Critical radius for assist features under a perimeter penalty

A mask is optimised by moving the edges of its features so as to lower a cost. Consider a small assist dot, separate from all other features, with these premises and conventions:

• The imaging part of the cost falls by g for every unit of area that the dot covers. The gain g is positive and uniform over the region in which the dot lies.
• A regularisation term adds μ for every unit length of dot boundary, with μ > 0.
• J is the cost with the dot minus the cost without it. Negative J means that the dot pays.
• All lengths are measured in one plane, so μ/g is a length in that plane.
• Curvature κ is positive for a convex boundary, and edge velocity V is positive outward.

PROBLEM 1. The cost of a circular dot

Find J for a circular dot of radius R. Locate its stationary point, decide whether it is a minimum or a maximum, and find the radius beyond which the dot pays.

Solution. The dot has perimeter 2πR and area πR². The penalty adds 2πμR and the imaging gain subtracts πgR²:

J(R) = 2πμR − πgR².

The first two derivatives are

dJ/dR = 2πμ − 2πgR,
d²J/dR² = −2πg.

The first derivative vanishes at

Rc = μ/g.

The second derivative is negative, so Rc is a maximum of J. Its height is

J(Rc) = 2πμ²/g − πμ²/g = πμ²/g.

This is a barrier between having no dot and having a large one. Dividing J by its height, and writing ρ = R/Rc, gives

J/J(Rc) = 2ρ − ρ² = 1 − (ρ − 1)².

The cost returns to zero at ρ = 2. A dot therefore pays when R > 2Rc. Between Rc and 2Rc it costs more than no dot, yet its cost falls as it grows. Two different questions thus have two different thresholds: "does this dot pay now?" is answered at 2Rc, and "does enlarging it help?" at Rc.

PROBLEM 2. The velocity of the edge

Derive the gradient flow for a dot with any smooth closed boundary, then specialise it to a circle. Show that the sign of dR/dt would be the same if R itself were the variable of the descent.

Solution. Let each boundary element of length ds move outward by V dt.

The element sweeps the area V ds dt. Locally it is an arc of a circle of radius 1/κ. Moving it outward by V dt multiplies its length by 1 + κV dt. Summed over the boundary, the area A and perimeter P obey

dA/dt = ∮ V ds,
dP/dt = ∮ κV ds.

With J = μP − gA this gives

dJ/dt = −∮ (g − μκ)V ds.

Measure the size of an edge motion by ∮ V² ds. For a fixed size, the Cauchy–Schwarz inequality says that J falls fastest when V is proportional to g − μκ. The gradient flow is therefore

V = M(g − μκ), with a constant M > 0.

Inserting it shows that the cost cannot rise:

dJ/dt = −M ∮ (g − μκ)² ds ≤ 0.

A circle has κ = 1/R at every point, so all its points move at one speed and it stays a circle:

dR/dt = M(g − μ/R) = Mg(1 − Rc/R).

The bracket is negative for R < Rc and positive for R > Rc. The dot shrinks below the critical radius and grows above it. At R = Rc the edge is at rest.

If the optimiser treats R as its variable, it follows dR/dt = −K dJ/dR with a constant K > 0:

dR/dt = 2πKg(R − Rc).

The speed differs, but the sign changes at the same radius. The threshold belongs to the cost, while the time scale belongs to the chosen descent.

PROBLEM 3. How long a dot takes to vanish or grow

Use the edge flow of Problem 2. Find the time in which a dot with R < Rc vanishes, and the time in which a dot with R > Rc grows to a chosen larger radius.

Solution. The product v = Mg is the speed of a straight edge, for which κ = 0. It defines the time unit T = Rc/v. With ρ = R/Rc and τ = t/T the flow becomes

dρ/dτ = 1 − 1/ρ = (ρ − 1)/ρ.

Separating the variables gives

dτ = ρ dρ/(ρ − 1) = [1 + 1/(ρ − 1)] dρ.

Below the threshold, integrate from the starting value ρ₀ down to zero:

τ(vanish) = −ρ₀ − ln(1 − ρ₀), for 0 < ρ₀ < 1.

Above the threshold, integrate from ρ₀ up to ρ₁:

τ(grow) = ρ₁ − ρ₀ + ln[(ρ₁ − 1)/(ρ₀ − 1)], for 1 < ρ₀ < ρ₁.

Both logarithms diverge as ρ₀ approaches 1. A dot that starts close to the critical radius thus lingers there before its fate shows. At the other end, expanding the first result for small ρ₀ gives τ(vanish) → ρ₀²/2, so halving a very small seed divides its lifetime by four.

The linear flow near the threshold explains the lingering. Put ρ = 1 + δ with small δ. Then dδ/dτ = δ to first order, and the radius error grows as exp(t/T). A small deviation of either sign is amplified.

PROBLEM 4. Does a ripple on the boundary change the picture?

Give the critical circle a small ripple,

r(θ) = Rc + ε cos(mθ), with m = 1, 2, 3, …

Find the change in cost to second order in ε and the rate at which the ripple evolves to first order.

Solution. The area is half the integral of r² over θ. The term linear in ε integrates to zero, which leaves

A = πRc² + πε²/2.

The perimeter is the integral of √(r² + r′²), where r′ = dr/dθ. To second order the root equals r + r′²/(2Rc). Since r′² = m²ε² sin²(mθ), integration gives

P = 2πRc + πm²ε²/(2Rc).

Insert both into J = μP − gA and use μ = gRc:

ΔJ = (πg/2)(m² − 1)ε².

The change is positive for m ≥ 2. For m = 1 it vanishes to this order, because that ripple is a sideways shift of the circle to first order. A uniform change of radius by ε instead gives ΔJ = −πgε², from Problem 1. The critical circle is therefore a saddle of the cost: changing the radius lowers J, while rippling the outline with m ≥ 2 raises it.

The flow shows the same structure. To first order the ripple changes the curvature by

Δκ = (m² − 1)ε cos(mθ)/Rc².

The edge velocity changes by −MμΔκ. To first order this is also the radial velocity of the ripple, so

dε/dt = −(m² − 1)(Mμ/Rc²)ε = −(m² − 1)ε/T,

where Mμ/Rc² = Mg/Rc = 1/T. A fourfold ripple, m = 4, decays at the rate 15/T, while a radius error grows at the rate 1/T. Close to the critical circle, small ripples with m ≥ 2 fade and the radius decides the fate of the dot.

PROBLEM 5. Descent in finite steps

An optimiser replaces the continuous flow by steps of duration Δt. Let h = vΔt be the distance that a straight edge moves in one step. Show that the critical radius of a circular dot does not depend on h. Then find the condition on h under which a small ripple on the critical circle fades.

Solution. The explicit step for a circle is

R(new) = R + h(1 − Rc/R).

A dot is deleted when this formula returns a radius that is zero or negative.

Start at R₀ < Rc. The first step reduces R. A smaller R makes Rc/R larger, so every later reduction is at least as large as the first, which is

d = h(Rc/R₀ − 1).

The dot is deleted after at most R₀/d steps, rounded up to a whole number.

Start instead at R₀ > Rc. The first step increases R. Every later increase is at least as large as the first, so R grows without bound as long as g stays uniform. The separating radius is Rc for every h > 0.

Near Rc, one step multiplies a small radius error by 1 + h/Rc. This is the stepwise form of the exponential growth in Problem 3.

For a ripple, the rate found in Problem 4 gives

ε(new) = ε[1 − (m² − 1)h/Rc].

For m ≥ 2 the ripple fades if the bracket lies between −1 and 1, which requires

h < 2Rc/(m² − 1).

A larger step overshoots: the ripple changes sign and gains amplitude, although the continuous flow would smooth it. The step length thus leaves the critical radius alone but limits how fine a ripple a free contour may carry.

PROBLEM 6. An i-line assist dot with μ/g = 100 nm

In an i-line mask optimisation the ratio of perimeter penalty to imaging gain is μ/g = 100 nm. Two circular seeds are placed far apart in the region of uniform gain, one with radius 80 nm and one with radius 120 nm. The optimiser varies the radius of each with the explicit step of Problem 5 and an assumed step length h = 10 nm.

(a) What happens to each seed?
(b) Would a comparison of costs at the start have predicted it?
(c) How must μ change, at fixed g, for the smaller seed to grow?
(d) Could the same step length be used for a free contour?

Solution.

(a) The wavelength, pupil and source enter this model through g, so the given ratio suffices to fix the threshold:

Rc = μ/g = 100 nm, or a critical diameter of 200 nm.

The smaller seed lies below the threshold and shrinks. The larger one lies above it and grows. The step formula gives these radii:

Start: 80 nm and 120 nm
After step 1: 77.5 nm and 121.7 nm
After step 2: 74.6 nm and 123.4 nm
After step 4: 67.1 nm and 127.4 nm
After step 6: 56.2 nm and 131.8 nm
After step 8: 37.7 nm and 136.8 nm
After step 9: 21.2 nm and 139.4 nm
After step 10: deleted and 142.3 nm

In the tenth step the formula returns a negative radius for the smaller seed, so that seed is deleted. This respects the bound of Problem 5, which is 32 steps.

The continuous flow gives a lifetime of 0.809 T. Since T/Δt = Rc/h, this equals the duration of 8.09 steps. The stepwise descent takes longer because each step keeps its initial speed, whereas the continuous edge speeds up as the dot shrinks.

The larger seed starts to pay when it passes 2Rc = 200 nm. The continuous flow brings it there after 2.41 T, the duration of 24.1 steps, provided that g is uniform out to that radius.

(b) The starting costs, as fractions of the barrier height πμ²/g, follow from 2ρ − ρ²:

Smaller seed: 0.960
Larger seed: 0.960

They are equal, because the two radii lie at equal distances on either side of the maximum. Both are positive, so neither seed pays at the start. The value of the cost cannot tell the two apart. Its slope can: dJ/dR is positive for the smaller seed and negative for the larger one. A filter that removes every seed with J > 0 would also remove the seed that descent would have made profitable.

The comparison of the seeds by cost and by slope can be read from a plot of J/J(Rc) = 2ρ − ρ² against the dot radius, with μ/g fixed at 100 nm. The two seeds lie at the same height on opposite sides of the maximum at Rc, so descent shrinks one and enlarges the other. The cost falls below that of no dot only beyond 2Rc = 200 nm.

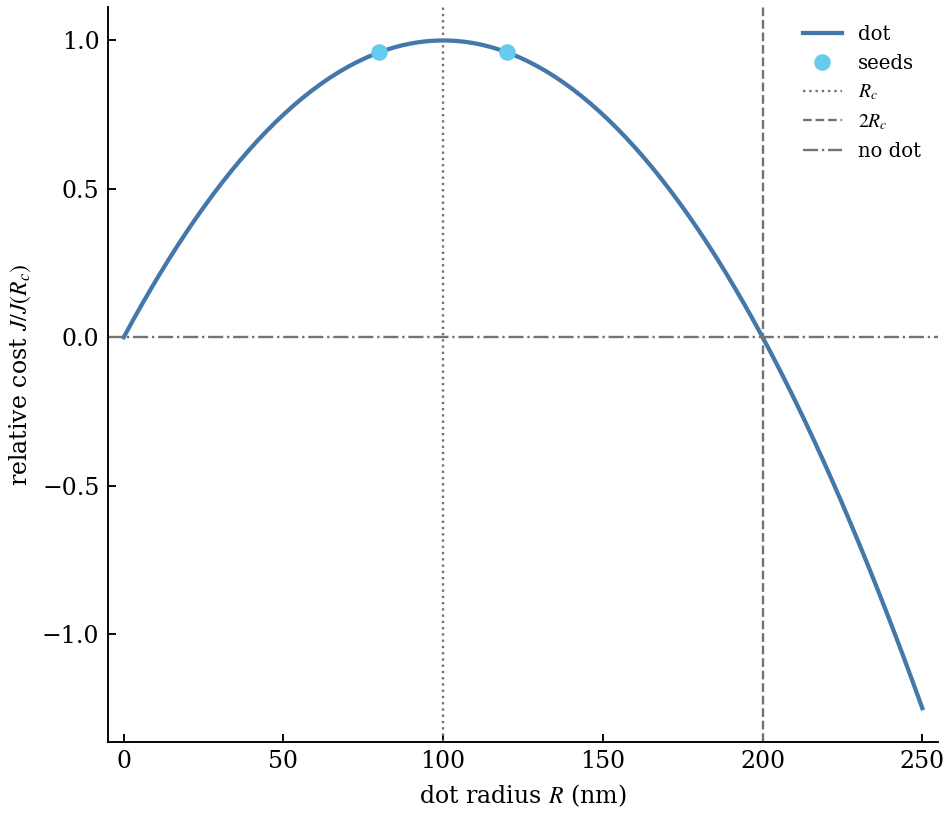

(c) The smaller seed grows if μ/g is less than its radius. At fixed g, the new penalty must satisfy

μ(new)/μ < 0.800.

The penalty must therefore be cut by more than 20 percent. Enlarging the seed beyond 100 nm has the same effect on its fate and leaves the penalty on all other features unchanged.

(d) On the critical circle, a ripple with m ≥ 2 fades if m² < 1 + 2Rc/h, which here means m < 4.58. Ripples up to m = 4 fade, while a ripple with m = 5 gains amplitude at every step. A free contour that can carry m = 5 needs a step length below 2Rc/24 = 8.33 nm for that ripple to fade. The critical radius remains 100 nm for either step length.